# Pores in sintered Al₂O₃: from X-ray projections to an image

## Problem

A model rod of circular cross-section is cut from the sintered Al₂O₃ ceramic of a wafer chuck. A parallel, monochromatic X-ray beam crosses it at right angles to its axis. The rod turns about its axis, and a line detector records the transmitted intensity. One plane of the rod is to be reconstructed.

| Quantity | Symbol | Value |
|---|---|---|
| rod diameter | $D$ | 400 µm |
| attenuation coefficient of the solid (assumed) | $\mu$ | 1.5 mm⁻¹ |
| pore radius | $b$ | 10 µm |
| pore centre, measured from the rod axis | $(x_0,y_0)$ | (60, 80) µm |
| detector spacing and image pixel | $d$ | 2 µm |

The pore has a circular cross-section in this plane and does not attenuate. The surroundings of the rod do not attenuate either. All results are those of this model rod.

1. Derive the relation between a projection and the two-dimensional Fourier transform of the attenuation, and from it a formula for the image.
2. Find the transmission of the ray through the pore centre in the view $\theta=\pi/6$, with the pore and without it.
3. Find the filtered projection of a disc. Show that the image is zero in the pore, and that the pore leaves no trace at a solid point 50 µm from its centre.
4. Give the filter as weights on the detector readings. Find the signal at the centre of pores of radius 1, 2 and 10 µm when the frequency band ends at the limit set by the detector spacing.
5. Find the number of views for the whole rod. A quick scan takes 100 views. How far from a point does its image stay free of streaks, and how strong is a streak at 200 µm?

## Solution

### 1. Slice theorem and image formula

**Conventions.** Let $f(x,y)$ be the local attenuation coefficient, in units of inverse length. Frequencies $k$ are in cycles per length, and

$$F(k_x,k_y)=\iint f(x,y)\,e^{-2\pi i(k_xx+k_yy)}\,dx\,dy .$$

In the view $\theta$, the detector coordinate $t$ runs along $\mathbf n=(\cos\theta,\sin\theta)$. The ray runs along $(-\sin\theta,\cos\theta)$ with coordinate $s$. The projection is

$$p(\theta,t)=\int f(t\cos\theta-s\sin\theta,\;t\sin\theta+s\cos\theta)\,ds .$$

It is a pure number. The Beer–Lambert law for a monochromatic beam gives $I=I_0e^{-p}$, so the detector supplies $p=\ln(I_0/I)$.

**Slice theorem.** Take the one-dimensional transform of $p$ in $t$:

$$P(\theta,k)=\int p(\theta,t)\,e^{-2\pi ikt}\,dt=\iint f\,e^{-2\pi ikt}\,ds\,dt .$$

The change from $(t,s)$ to $(x,y)$ is a rotation, so $ds\,dt=dx\,dy$, and $t=x\cos\theta+y\sin\theta$. Hence

$$P(\theta,k)=F(k\cos\theta,\,k\sin\theta).$$

Each view supplies $F$ along one line through the origin of the frequency plane, at the angle $\theta$.

**Image formula.** Let $f$ be continuous and integrable with integrable $F$, so that Fourier inversion holds:

$$f(x,y)=\iint F(k_x,k_y)\,e^{2\pi i(k_xx+k_yy)}\,dk_x\,dk_y .$$

Cover the frequency plane by lines through the origin: $0\le\theta<\pi$ and $-\infty<k<\infty$. The area element is $|k|\,dk\,d\theta$. With the slice theorem,

$$f(x,y)=\int_0^{\pi}q(\theta,\,x\cos\theta+y\sin\theta)\,d\theta,\qquad q(\theta,t)=\int_{-\infty}^{\infty}|k|\,P(\theta,k)\,e^{2\pi ikt}\,dk .$$

The first step filters each projection by $|k|$. The second adds, at each image point, the filtered values of the rays through that point. Since $P$ has the unit of length and $|k|\,dk$ that of inverse length squared, $q$ is an inverse length, as $f$ is.

A disc has a jump at its edge, which the continuity premise excludes. Step 3 therefore checks the formula for the disc directly.

### 2. Transmission through the pore centre

The pore centre projects to

$$t_0=x_0\cos\theta+y_0\sin\theta .$$

For $\theta=\pi/6$ this is 92.0 µm. The chord of the rod at this coordinate has the length

$$\ell=2\sqrt{(D/2)^2-t_0^2},$$

which is 355 µm. The pore removes its diameter $2b$ from the solid path, so

$$p=\mu(\ell-2b).$$

This gives $p$ = 0.503 and a transmission $e^{-p}$ of 0.605. Without the pore, $p=\mu\ell$ = 0.533 and the transmission is 0.587.

### 3. The filtered projection of a disc

The attenuation is that of a full rod minus that of a disc in the place of the pore. All steps are linear in $f$, so one formula for a disc serves both.

**Transform of the projection.** A disc of radius $a$ and attenuation $\mu$, centred at $t=0$, has the projection $2\mu\sqrt{a^2-t^2}$ for $|t|<a$ and zero elsewhere. Its transform is

$$P(k)=2\mu\int_{-a}^{a}\sqrt{a^2-t^2}\,\cos(2\pi kt)\,dt=\frac{\mu a\,J_1(2\pi ka)}{k}.$$

The factor $|k|$ cancels the denominator, and since the integrand is even,

$$q(t)=2\mu a\int_0^\infty J_1(2\pi ka)\cos(2\pi kt)\,dk .$$

**A Laplace transform gives the integral.** For $\beta>0$ and $\operatorname{Re}\sigma>0$,

$$\int_0^\infty J_1(\beta k)\,e^{-\sigma k}\,dk=\frac1\beta\left(1-\frac{\sigma}{\sqrt{\sigma^2+\beta^2}}\right),$$

with the root that behaves as $\sigma$ for large $\sigma$. Set $\beta=2\pi a$, let $\sigma$ tend to $2\pi i|t|$ from the right half-plane, and take the real part.

- For $|t|<a$ the root is real. The fraction is then imaginary and drops out.
- For $|t|>a$ the root is $2\pi i\sqrt{t^2-a^2}$, and the fraction is real.

Therefore

$$q(t)=\frac{\mu}{\pi}\quad(|t|<a),\qquad q(t)=\frac{\mu}{\pi}\left(1-\frac{|t|}{\sqrt{t^2-a^2}}\right)\quad(|t|>a).$$

The filtered projection is flat inside the shadow of the disc and negative outside it. For the solid of the rod, the flat value is 0.477 mm⁻¹.

**Inside a disc.** A point inside lies in the shadow in every view. The sum over views is $\int_0^\pi(\mu/\pi)\,d\theta=\mu$, which is the correct attenuation. At any point in the pore, the rod contributes $+\mu$ and the pore disc $-\mu$. The image is zero there.

**Outside a disc.** Let a point lie at the distance $\rho>a$ from the disc centre, and let $\varphi$ be the angle between $\mathbf n$ and the line from the centre to the point. Then $t=\rho\cos\varphi$.

The point lies in the shadow when $\rho|\cos\varphi|<a$. This holds over an angle $2\arcsin(a/\rho)$ out of $\pi$, so these views contribute

$$S_{\rm in}=\frac{2\mu}{\pi}\arcsin\frac a\rho .$$

The other views form two equal ranges of width $\varphi_0=\arccos(a/\rho)$. For these we need

$$\int_0^{\varphi_0}\frac{\rho\cos\varphi\,d\varphi}{\sqrt{\rho^2\cos^2\varphi-a^2}}=\left[\arcsin\frac{\rho\sin\varphi}{\sqrt{\rho^2-a^2}}\right]_0^{\varphi_0}=\frac\pi2 ,$$

because $\rho\sin\varphi_0=\sqrt{\rho^2-a^2}$. Their contribution is

$$S_{\rm out}=\frac{2\mu}{\pi}\left(\varphi_0-\frac\pi2\right)=-\frac{2\mu}{\pi}\arcsin\frac a\rho=-S_{\rm in}.$$

The sum is zero, as it must be outside the disc.

**Numbers.** Put $a=b$ and $\rho$ = 50 µm. The point lies in the pore's shadow in a fraction 0.128 of all views. The pore disc enters with a minus sign. The shadow views therefore lower the image at the solid point by 0.192 mm⁻¹, and the other views raise it by the same amount. With the rod's own share $+\mu$, the image there is 1.5 mm⁻¹, the value of the solid.

### 4. Detector spacing and pore signal

**Filter weights.** Readings at $t=nd$ fix a projection whose frequencies lie below

$$K=\frac{1}{2d}.$$

Here $K$ is 0.250 cycles per µm. We take the readings to be samples of the projection after its frequencies above $K$ have been removed. The sampling theorem then gives $P(k)=d\sum_n p(nd)\,e^{-2\pi iknd}$ for $|k|<K$. Insert this into the formula for $q$:

$$q(t)=d\sum_n p(nd)\,h(t-nd),\qquad h(t)=\int_{-K}^{K}|k|\,e^{2\pi ikt}\,dk .$$

The integral is elementary. With $\alpha=2\pi Kt$,

$$h(t)=2K^2\left(\frac{\sin\alpha}{\alpha}+\frac{\cos\alpha-1}{\alpha^2}\right).$$

At the detector positions $\alpha=\pi n$, so

$$h(0)=\frac{1}{4d^2},\qquad h(nd)=-\frac{1}{\pi^2n^2d^2}\ (n\text{ odd}),\qquad h(nd)=0\ (n\text{ even},\,n\neq0).$$

The weight on a reading is $d\,h$. It is 0.125 µm⁻¹ for the reading at the point itself and −0.0507 µm⁻¹ for each nearest neighbour. The readings are pure numbers, so $q$ again has the unit of inverse length.

**Signal at the pore centre.** Define the pore signal $C$ as the drop in the image caused by the pore, divided by $\mu$. A disc of radius $b$ looks the same from every direction about its centre, so every view contributes equally. With the band ending at $K$,

$$C=\frac1\mu\,\pi\int_{-K}^{K}|k|\,P(k)\,dk=2\pi b\int_0^K J_1(2\pi kb)\,dk=1-J_0\!\left(\frac{\pi b}{d}\right),$$

where $J_0'=-J_1$ and $2\pi Kb=\pi b/d$ were used. A perfect image has $C=1$.

| Pore radius (µm) | $\pi b/d$ | Signal $C$ |
|---|---|---|
| 1 | 1.57 | 0.528 |
| 2 | 3.14 | 1.30 |
| 10 | 15.7 | 1.14 |

The smallest of the three pores appears too shallow. The other two overshoot: the sharp end of the band makes $C$ oscillate about 1 as $b/d$ grows. A threshold on the image value at the centre therefore does not measure the pore's attenuation directly. The formula for $C$ supplies the correction for a circular pore of known radius.

The swings of $C$ about 1 shrink as the pore radius grows, as the plot of the signal at the pore centre shows for the detector spacing $d$ = 2 µm. The points mark the three pores of the table. The pore of radius 2 µm lies just before the first and highest maximum.

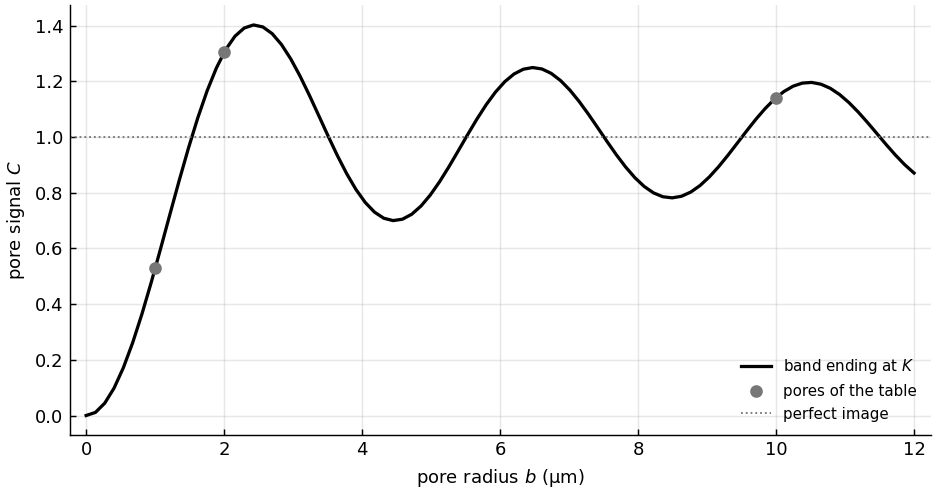

### 5. Number of views

**Image of a point.** Take $N$ views at $\theta_j=j\pi/N$, with $j=0,\dots,N-1$, and replace the angular integral by $\pi/N$ times the sum. The image of a point of unit strength, at a displacement of length $\rho$ and direction $\varphi$ from it, is

$$h_N(\rho,\varphi)=\frac{\pi}{N}\sum_{j=0}^{N-1}h\bigl(\rho\cos(\theta_j-\varphi)\bigr).$$

Negative $k$ in the view $\theta_j$ equals positive $k$ in the direction $\theta_j+\pi$. The sum thus runs over $2N$ equally spaced directions with $0<k<K$. Expand each exponential by the Jacobi–Anger series

$$e^{iz\cos\psi}=\sum_{m=-\infty}^{\infty}i^mJ_m(z)\,e^{im\psi}.$$

The sum over directions keeps those orders $m$ that are multiples of $2N$:

$$h_N=2\pi\int_0^K k\left[J_0(2\pi k\rho)+2\sum_{r=1}^{\infty}(-1)^{Nr}J_{2Nr}(2\pi k\rho)\cos(2Nr\varphi)\right]dk .$$

The $J_0$ term is the image from a continuous range of angles. Its peak, at $\rho=0$, is $\pi K^2$. The other terms vary with direction: they are the streaks.

**Criterion.** For $0<s\le1$, Kapteyn's inequality bounds a Bessel function of integer order $m$ whose argument is $ms$:

$$|J_m(ms)|\le g(s)^m,\qquad g(s)=\frac{s\,e^{\sqrt{1-s^2}}}{1+\sqrt{1-s^2}} .$$

Since $d\ln g/ds=\sqrt{1-s^2}/s$, the function $g$ rises up to $g(1)=1$. The bound thus falls exponentially with the order as long as the argument stays below the order by a fixed factor.

Two points of the rod are at most $D$ apart, and the largest frequency is $K$. The largest argument is $2\pi KD=\pi D/d$, and the lowest streak order is $2N$. Requiring that the argument never exceeds the order gives

$$N\ge\frac{\pi D}{2d}.$$

For the rod, the right-hand side is 314.2, so $N$ = 315 views are needed. The detector has $D/d$ = 200 spacings across the rod, and the criterion asks for $\pi/2$ times as many views.

**Size of the streaks in the full scan.** Consider separations up to 0.9 $D$. The ratio $s=2\pi K\rho/(2N)$ is then at most 0.898. Every streak order $2Nr$ obeys $|J_{2Nr}|\le G^r$ with $G=g(s)^{2N}$, because $g$ rises with $s$. The geometric series bounds the streaks, relative to the peak of the point image, by

$$\frac{2G}{1-G}.$$

Its value is 2.7 × 10⁻⁹.

**Quick scan.** With 100 views, the argument at the band edge reaches the order $2N$ at the distance

$$\rho_N=\frac{2Nd}{\pi},$$

which is 127 µm. Up to this distance the criterion is met, and well inside it the exponential bound applies. This is less than the rod diameter, so the quick scan does not serve the whole rod.

At $\rho$ = 200 µm, beyond $\rho_N$, the amplitude of the first streak term relative to the peak follows with $u=k/K$:

$$A=4\int_0^1u\,J_{2N}\!\left(\frac{\pi\rho}{d}\,u\right)du .$$

Numerical integration gives $|A|$ = 0.860 % of the peak. The streak changes sign with direction as $\cos(2N\varphi)$.

## Results

- **Ray through the pore centre:** the transmission is 0.605 with the pore and 0.587 without it.
- **Ideal image:** it is zero in the pore and 1.5 mm⁻¹ in the solid.
- **Pore signal at the given pixel size:** $C$ is 0.528, 1.30 and 1.14 for radii of 1, 2 and 10 µm.
- **Views:** the whole rod needs 315. A scan with 100 views meets the criterion up to 127 µm from each point.